# Removal peak from competitive oxidiser and complexant adsorption

**Question.** A copper film is polished in a slurry that contains an oxidiser (hydrogen peroxide, concentration $A$) and a complexant (citric acid, concentration $B$). Both adsorb on the same surface sites. Find the removal rate $r$ as a function of $A$ and $B$, the oxidiser concentration at which $r$ peaks for fixed $B$, and the height and shape of the peak.

## Premises and conventions

1. The surface has $N_s$ equivalent sites per area. A site is empty or holds one oxidiser or one complexant molecule. Adsorbed molecules do not interact.
2. Adsorption is first order in the dissolved concentration and in the fraction of empty sites. Desorption is first order in coverage. Adsorption equilibrium is restored between successive mechanical contacts.
3. Copper leaves when a contact sweeps over two neighbouring sites of which one holds oxidiser and the other complexant. Such a swept pair releases one copper atom with probability $q$. The product leaves with the sweep and holds no site.
4. Each neighbouring pair is swept with frequency $f=\chi PV$, where $P$ is the polishing pressure and $V$ the sliding speed.
5. $A$ and $B$ are free dissolved concentrations that can be set independently. The quantities $\chi$, $q$ and the adsorption constants do not depend on $A$, $B$, $P$ or $V$.

The rate $r$ is a thickness per time. Coverages $\theta_A$, $\theta_B$ and the empty fraction $\theta_0$ are fractions of all sites.

## (a) Coverages [4 marks]

Let $k_A^{+}$ and $k_A^{-}$ be the adsorption and desorption rate constants of the oxidiser. At equilibrium the two rates are equal:

$$k_A^{+}A\,\theta_0=k_A^{-}\theta_A .$$

With $K_A=k_A^{+}/k_A^{-}$ and the scaled concentration $a=K_A A$, this becomes $\theta_A=a\,\theta_0$. The same balance for the complexant, with $b=K_B B$, gives $\theta_B=b\,\theta_0$.

Every site is in one of the three states, so

$$1=\theta_0+\theta_A+\theta_B=\theta_0(1+a+b).$$

Hence

$$\theta_0=\frac{1}{1+a+b},\qquad \theta_A=\frac{a}{1+a+b},\qquad \theta_B=\frac{b}{1+a+b}.$$

The oxidiser concentration appears in the denominator of $\theta_B$: added oxidiser displaces complexant.

## (b) Removal rate [4 marks]

Let each site have $z$ neighbours. Each neighbouring pair is shared by two sites, so an extended surface has $zN_s/2$ pairs per area.

Without interactions, the states of two sites at equilibrium are statistically independent. The probability that the first site holds oxidiser and the second complexant is $\theta_A\theta_B$. The reverse arrangement has the same probability. The number of reactive pairs per area is therefore

$$n=\frac{zN_s}{2}\,2\theta_A\theta_B=zN_s\,\theta_A\theta_B .$$

Each reactive pair is swept $f$ times per unit time and releases on average $q$ copper atoms per sweep. If $\Omega$ is the volume per copper atom in the film, the thickness lost per time is

$$r=\Omega\,q\,f\,n=k\,\theta_A\theta_B,\qquad k=\kappa PV,\qquad \kappa=zN_s\Omega q\chi .$$

The mechanical variables enter through $k$, and the chemical variables through the coverages. Inserting the results of part (a) gives

$$\boxed{\,r=\frac{k\,a\,b}{(1+a+b)^2}\,}$$

## (c) Position and height of the peak [6 marks]

Fix $B>0$, $P>0$ and $V>0$, so that $b$ and $k$ are positive constants. The quotient rule gives

$$\frac{\partial r}{\partial a}=kb\,\frac{(1+a+b)^2-2a(1+a+b)}{(1+a+b)^4}.$$

Cancelling one factor $1+a+b$, which is positive, leaves

$$\frac{\partial r}{\partial a}=\frac{kb\,(1+b-a)}{(1+a+b)^3}.$$

The derivative is positive for $a<1+b$, zero at $a=1+b$ and negative for $a>1+b$. The rate therefore rises up to $a=1+b$ and falls beyond it, which makes this point the single global maximum. Since $a=K_A A$, the peak lies at

$$\boxed{\,A_p=\frac{1+K_B B}{K_A}\,}$$

At the peak the denominator of $r$ is $(2+2b)^2=4(1+b)^2$, so

$$\boxed{\,r_{\max}=\frac{k\,b\,(1+b)}{4(1+b)^2}=\frac{k\,b}{4(1+b)}\,}$$

**Check without calculus.** Subtract the rate from the claimed maximum:

$$\frac{kb}{4(1+b)}-\frac{kab}{(1+a+b)^2}
=\frac{kb\left[(1+a+b)^2-4a(1+b)\right]}{4(1+b)(1+a+b)^2}.$$

The bracket has the form $(u+a)^2-4ua=(u-a)^2$ with $u=1+b$. The difference is thus

$$\frac{kb\,(a-1-b)^2}{4(1+b)(1+a+b)^2}\ \ge 0,$$

and it vanishes when $a=1+b$ and at no other $a$.

**Coverages at the peak.** Part (a) with $a=1+b$ gives

$$\theta_A=\frac12,\qquad \theta_B=\frac{b}{2(1+b)},\qquad \theta_0=\frac{1}{2(1+b)}.$$

The oxidiser holds half of all sites at the peak, whatever the value of $B$.

## (d) Shape of the peak [4 marks]

Measure the oxidiser concentration in units of its peak value, $s=A/A_p$. Then $a=s(1+b)$ and $1+a+b=(1+b)(1+s)$, so that

$$r=\frac{k\,s(1+b)\,b}{(1+b)^2(1+s)^2}
\quad\Longrightarrow\quad
\frac{r}{r_{\max}}=\frac{4s}{(1+s)^2}.$$

All curves with different $B$ fall on this one curve after scaling. Replacing $s$ by $1/s$ leaves the ratio unchanged, since

$$\frac{4/s}{(1+1/s)^2}=\frac{4s}{(1+s)^2}.$$

The peak is therefore symmetric on a logarithmic axis of $A$. Two concentrations $A_1$ and $A_2$ with $A_1A_2=A_p^2$ give the same removal rate.

At half height $8s=(1+s)^2$, or $s^2-6s+1=0$, with the roots

$$s_\pm=3\pm2\sqrt2 .$$

The full width at half height on a linear axis is $(s_+-s_-)A_p=4\sqrt2\,A_p$. It grows with $B$ in proportion to $A_p$.

## (e) Effect of complexant, pressure and speed [5 marks]

**Peak position.** The concentration $A_p=1/K_A+(K_B/K_A)B$ is linear in $B$. More complexant requires more oxidiser to hold half of the sites. Neither $P$ nor $V$ appears in $A_p$, so a change of pressure or speed leaves the peak where it is.

**Peak height.** At fixed $P$ and $V$,

$$\frac{d r_{\max}}{db}=\frac{k}{4(1+b)^2}>0 .$$

The peak height rises with $B$ and approaches $k/4$ as $b\to\infty$. It stays below this limit at every finite $b$, because $b/(1+b)<1$. At fixed $B$, the height is proportional to $PV$ through $k=\kappa PV$.

**Complexant added at fixed oxidiser.** The rate law is symmetric in $a$ and $b$, so

$$\frac{\partial r}{\partial b}=\frac{ka\,(1+a-b)}{(1+a+b)^3}.$$

At fixed $a$ the rate peaks at $b=1+a$. Suppose the slurry starts at the oxidiser peak for $b=b_0$, where $a=1+b_0$. Adding complexant without changing $A$ then raises the rate until $b=2+b_0$, and lowers it beyond that point.

The conditions $a=1+b$ and $b=1+a$ cannot hold together, since their sum would require $0=2$. There is thus no finite pair $(A,B)$ that maximises $r$ in both variables.

## (f) Why shared sites are needed for the peak [2 marks]

Replace premise 1 by two separate families of sites, one for each species, and keep a rate proportional to the product of the two coverages. Each species then has its own site balance, and

$$r_{\rm sep}=k\,\frac{a}{1+a}\,\frac{b}{1+b},\qquad
\frac{\partial r_{\rm sep}}{\partial a}=\frac{kb}{(1+b)(1+a)^2}>0 .$$

This rate rises with $A$ at every concentration. Within the model, the fall beyond $A_p$ comes from the displacement of complexant by oxidiser.

## (g) Numerical illustration [5 marks]

Take a model copper film in a slurry of peroxide and citric acid. The assumed parameters are $K_A=$ 0.01 m³/mol, $K_B=$ 0.05 m³/mol and $\kappa=$ 2.5 × 10⁻¹² Pa⁻¹. The conditions are $B=$ 30 mol/m³, $P=$ 14 kPa and $V=$ 1 m/s. A thickness of 600 nm is to be removed.

**Scaled complexant concentration and rate constant.** These are $b=K_BB=$ 1.50 and $k=\kappa PV=$ 35 nm/s.

**Peak.** The formulas of part (c) give $A_p=$ 250 mol/m³ and $r_{\max}=$ 5.25 nm/s. The coverages there are $\theta_A=$ 0.500, $\theta_B=$ 0.300 and $\theta_0=$ 0.200.

**Excess oxidiser.** Let the slurry instead contain $A_2=$ 1000 mol/m³ of peroxide. By part (d), the same rate is obtained at the lower concentration $A_1=A_p^2/A_2$. The boxed rate law of part (b) and the time, thickness divided by $r$, give:

| Slurry | $A$ (mol/m³) | $r$ (nm/s) | Time (s) |
|---|---|---|---|
| Lower partner $A_1$ | 62.5 | 3.36 | 179 |
| Peak $A_p$ | 250 | 5.25 | 114 |
| Excess $A_2$ | 1000 | 3.36 | 179 |

In this model, reducing the peroxide from $A_2$ to $A_p$ shortens the polish by 64.3 s. Reducing it further to $A_1$ brings back the longer time.

Part (e) showed that added complexant moves the removal peak to higher $A$ and raises it. The figure shows this for the rate law of part (b) at $B=$ 10, 30 and 90 mol/m³, with $P=$ 14 kPa, $V=$ 1 m/s and the assumed $K_A$, $K_B$ and $\kappa$ held fixed. On the logarithmic axis of $A$ each curve is symmetric about its own peak, as derived in part (d).

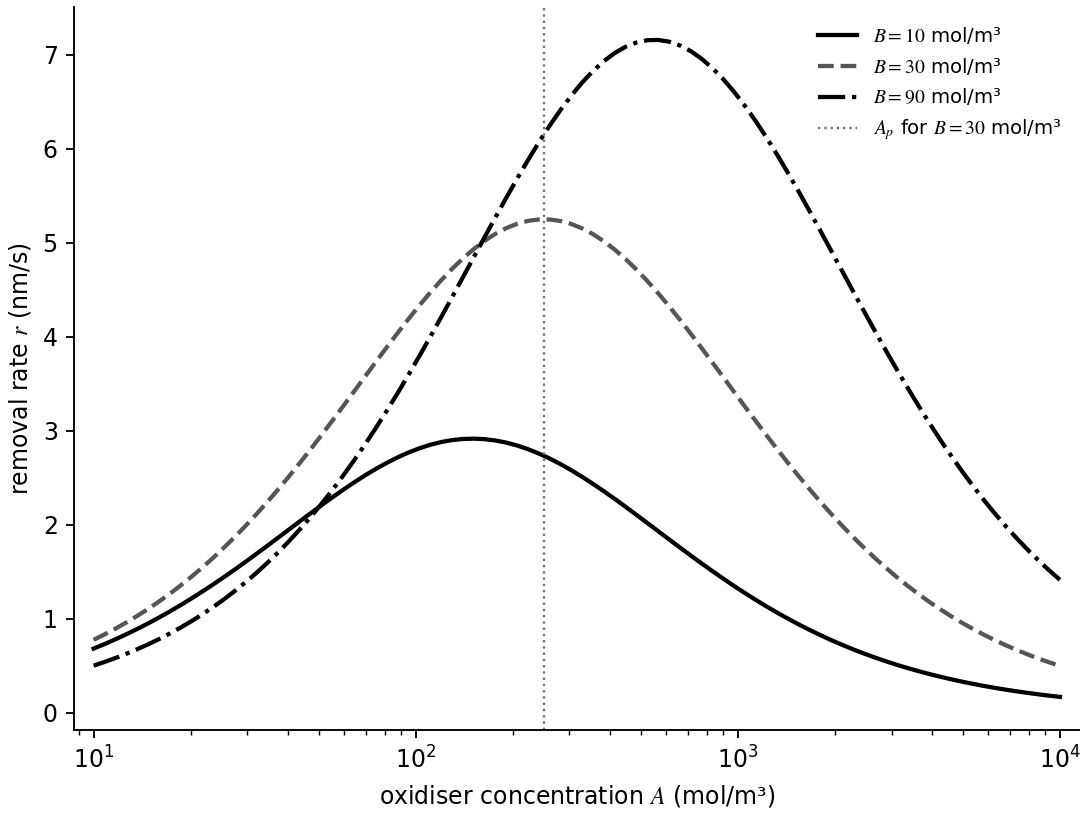

